# Detailed balance and the noise of a three-state defect

**Student:** A defect in a small transistor hops among $N$ states, and each state $i$ sets its own drain current $I_i$. Why should the resulting noise spectrum be forbidden to rise with frequency?

**Lecturer:** Because of detailed balance, and I can show you the line where it enters. First the other premises. The rates are constant in time, every state can be reached from every other, the process is stationary, and the current depends on the present state alone. Let $W_{ij}$ be the rate from $j$ to $i$ for $i\neq j$, with $W_{jj}=-\sum_{i\ne j}W_{ij}$, so that $\dot p=Wp$. The stationary occupations $\pi_i>0$ satisfy $W\pi=0$. With $\delta I_i=I_i-\sum_j\pi_jI_j$, define

$$K_{ij}=-\frac{W_{ij}\pi_j}{\sqrt{\pi_i\pi_j}},\qquad v_i=\sqrt{\pi_i}\,\delta I_i .$$

The current correlation function is then $C(t)=v^{T}e^{-Kt}v$ for $t\ge0$. I use the one-sided spectrum per hertz, with $\omega=2\pi f$:

$$S(\omega)=4\int_0^\infty C(t)\cos\omega t\,dt=4\,\mathrm{Re}\;v^{T}(K+i\omega)^{-1}v .$$

**Student:** That integral needs decay. Have you already used equilibrium to get it?

**Lecturer:** No. Write $F_{ij}=W_{ij}\pi_j$. Its columns sum to zero by conservation of probability, and its rows by stationarity. Hence, for real $x$,

$$x^{T}Kx=\tfrac12\sum_{i\neq j}F_{ij}\left(\frac{x_i}{\sqrt{\pi_i}}-\frac{x_j}{\sqrt{\pi_j}}\right)^2\ge 0 .$$

Since all states are connected, this vanishes only for $x\propto\sqrt\pi$, the vector with entries $\sqrt{\pi_i}$. Our $v$ is orthogonal to that vector, because $\sum_i\pi_i\delta I_i=0$. Both $K$ and $K^T$ annihilate $\sqrt\pi$, so the motion stays in the orthogonal subspace, where every eigenvalue of $K$ has a positive real part. Decay is secured with or without equilibrium.

## Where the assumption enters

**Student:** Then what is left for detailed balance to do?

**Lecturer:** It says $F_{ij}=F_{ji}$, which makes $K$ symmetric. A real symmetric matrix has real eigenvalues $\lambda_m$ and orthonormal eigenvectors $e_m$. With $c_m=e_m^{T}v$,

$$S(\omega)=4\sum_{m=1}^{N-1}c_m^2\,\frac{\lambda_m}{\lambda_m^2+\omega^2},\qquad \lambda_m>0 .$$

Symmetry is used twice: the real $\lambda_m$ centre each Lorentzian at zero frequency, and the orthonormal eigenvectors turn each weight into a square. Every term falls as $\omega$ grows, so the sum cannot rise.

**Student:** So if I see a peak at finite frequency, I may blame a driven cycle?

**Lecturer:** Within these premises, yes. A peak requires a rise, so detailed balance fails and some net flow $J_{ij}=F_{ij}-F_{ji}$ is nonzero. Stationarity makes the net flow into each state equal the net flow out. Follow the flow from state to state: with finitely many states you must revisit one, and the path has closed into a driven cycle.

## The first correction

**Student:** Suppose the drive is weak. I would expect a correction proportional to the net flow.

**Lecturer:** Let us test that expectation. Split $K$ into its symmetric part $K_s=(K+K^T)/2$ and its antisymmetric part $A=(K-K^T)/2$, whose entries are

$$A_{ij}=-\frac{J_{ij}}{2\sqrt{\pi_i\pi_j}} .$$

The matrix $K_s$ describes an equilibrium partner: a defect with the same occupations, current levels and exit rates, but with no net flow. Interpolate with $K(\varepsilon)=K_s+\varepsilon A$, where $0\le\varepsilon\le1$. The occupations stay fixed along the way, because $K_s$ and $A$ both annihilate $\sqrt\pi$.

Now transpose the scalar in the spectrum:

$$v^{T}(K_s+\varepsilon A+i\omega)^{-1}v=v^{T}(K_s-\varepsilon A+i\omega)^{-1}v .$$

It is even in $\varepsilon$. The linear correction vanishes at every frequency.

**Student:** Reversing the cycle leaves the spectrum unchanged, then. What does the second order look like?

**Lecturer:** Let $G=(K_s+i\omega)^{-1}$ and $w=Gv$. The expansion of the inverse is $G-\varepsilon GAG+\varepsilon^2GAGAG-\dots$, and $w^{T}A=-(Aw)^{T}$. Therefore

$$\Delta S_2(\omega)=-4\varepsilon^2\,\mathrm{Re}\left[(Aw)^{T}G\,(Aw)\right].$$

At $\omega\to0$ the vector $w$ is real and $G$ is positive on the subspace orthogonal to $\sqrt\pi$. So the first correction there is negative or zero: a weak drive cannot raise the low-frequency noise above that of the equilibrium partner.

## How large it is on the three-state ring

**Student:** Weak drive is comfortable. Take three states with distinct current levels, visited in the order $1\to2\to3\to1$, every forward rate equal to $k$ and no backward rates. Surely a second-order formula is useless there.

**Lecturer:** We can sum the whole series and compare. On the interpolated ring the forward rates are $k(1+\varepsilon)/2$ and the backward rates $k(1-\varepsilon)/2$. Your ring is $\varepsilon=1$, its equilibrium partner is $\varepsilon=0$, and all occupations are $1/3$. On vectors orthogonal to $(1,1,1)$,

$$K_sv=\gamma v,\qquad \varepsilon^2A^2v=-\Omega^2v,\qquad \gamma=\frac{3k}{2},\qquad \Omega=\frac{\sqrt3}{2}\,\varepsilon k .$$

Put $z=\gamma+i\omega$ and let $\sigma^2=v^{T}v$ be the current variance. Since $(z+\varepsilon A)(z-\varepsilon A)v=(z^2+\Omega^2)v$ and $v^{T}Av=0$,

$$S_\varepsilon(\omega)=4\sigma^2\,\mathrm{Re}\,\frac{z}{z^2+\Omega^2}
=4\sigma^2\,\mathrm{Re}\left[\frac1z-\frac{\Omega^2}{z^3}+\dots\right].$$

The first term is the partner's Lorentzian and the second is $\Delta S_2$. At zero frequency the relative correction is $-\varepsilon^2/3$ to second order, while the full sum gives

$$\frac{S_\varepsilon(0)}{S_0(0)}=\frac{3}{3+\varepsilon^2}.$$

For your one-way ring the second order predicts a loss of $1/3$, and the full loss is $1/4$.

**Student:** Where does the lost noise go? The current levels and occupations have not changed.

**Lecturer:** To higher frequencies. Both spectra integrate over $f$ to the same variance $\sigma^2$, so a deficit in one range needs an excess in another. At $\varepsilon=1$ the full ratio is

$$\frac{S_1(\omega)}{S_0(\omega)}=1+\frac{9k^2(\omega^2-k^2)}{4(\omega^4+3k^2\omega^2+9k^4)} .$$

The deficit ends at $\omega=k$. Setting the derivative with respect to $\omega^2$ to zero puts the largest relative excess at $\omega^2=(1+\sqrt{13})k^2$. Here are both versions, relative to the equilibrium partner:

| $\omega/k$ | through second order | full ratio |
|---|---|---|
| 0 | 0.667 | 0.750 |
| 1 | 1.05 | 1 |
| 2.15 | 1.18 | 1.18 |

**Student:** Those are ratios. Give me a current noise.

**Lecturer:** Take a model defect with an assumed rate $k$ of 1000 s⁻¹ and assumed current levels of 10, 30 and 60 nA. The standard deviation is 20.5 nA. The zero-frequency noise is $8\sigma^2/(3k)$ for the equilibrium partner, or 1.13 nA²/Hz. For the one-way ring it is $2\sigma^2/k$, or 0.844 nA²/Hz. The two spectra cross at $f=k/2\pi$, which is 159 Hz. The levels enter through $\sigma^2$ alone, so changing them rescales both spectra without altering the ratios in the table.

## A driven ring without a peak

**Student:** This ring has no backward steps at all. It must be the perfect place to see your finite-frequency peak.

**Lecturer:** Write its spectrum in a form that answers you at a glance:

$$S_1(\omega)=\frac{2\sigma^2}{k}\left[1-\frac{\omega^4}{\omega^4+3k^2\omega^2+9k^4}\right].$$

For $\omega>0$ the subtracted fraction equals $1/(1+3k^2/\omega^2+9k^4/\omega^4)$, which grows with $\omega$. The spectrum falls throughout. There is no peak at finite frequency.

**Student:** Then your inference has failed on a defect that is plainly driven.

**Lecturer:** The inference runs from peak to drive. You have run it from drive to peak, and this ring refutes that converse. Complex eigenvalues do give an oscillating correlation function, $C(t)=\sigma^2e^{-\gamma t}\cos\Omega t$, but the damping decides whether the spectrum rises. For this form of $C(t)$, with $B=\gamma^2+\Omega^2$ and $u=\omega^2$, the slope $dS/du$ has the sign of

$$B(3\Omega^2-\gamma^2)-2Bu-u^2 .$$

A rise therefore requires $3\Omega^2>\gamma^2$. The one-way ring has $3\Omega^2=\gamma^2$, exactly on the border.

**Student:** Can any ring get across that border, or is the peak a purely hypothetical witness?

**Lecturer:** Add one state. Take a four-state ring with equal one-way rates $k$ and assumed current deviations $a,0,-a,0$ in order around it. Now $\gamma=\Omega=k$, so the condition is met. The peak lies at $\omega=k\sqrt{2\sqrt2-2}$, or 0.910 $k$, and its height is 1.21 times the zero-frequency value.

Only the four-state curve rises before it falls when I plot $kS/\sigma^2$ against $\omega/k$ for the two one-way rings and the three-state equilibrium partner. Each spectrum is scaled by its own variance $\sigma^2$, and $k$ is the one-way rate of the rings. The one-way three-state ring starts level with the four-state ring and below its partner, then falls from a flatter top and crosses the partner at $\omega=k$.

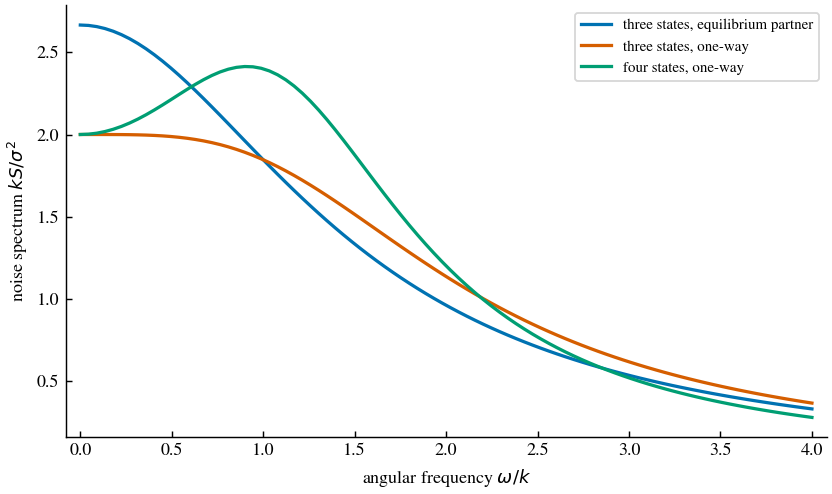

**Student:** So for the three-state ring, the spectrum tells me nothing about the drive?

**Lecturer:** It tells you plenty, through the shape of its top. For an equilibrium defect with nonzero current noise, the Lorentzian sum gives

$$\left.\frac{dS}{d(\omega^2)}\right|_{\omega=0}=-4\sum_m\frac{c_m^2}{\lambda_m^3}<0 .$$

The one-way ring has zero slope there, since its first departure from the plateau is of order $\omega^4$:

$$S_1(\omega)=\frac{2\sigma^2}{k}\left[1-\frac{\omega^4}{9k^4}+\dots\right].$$

No finite sum of zero-centred Lorentzians with non-negative weights can reproduce that, however many terms you allow.

**Student:** Then I should keep two statements apart. A peak proves a driven cycle, and the absence of a peak does not prove equilibrium.

**Lecturer:** Yes, and your ring supplies the proof of the second. Dropping detailed balance removes a quarter of its zero-frequency noise and flattens its plateau, yet leaves the spectrum falling at every positive frequency.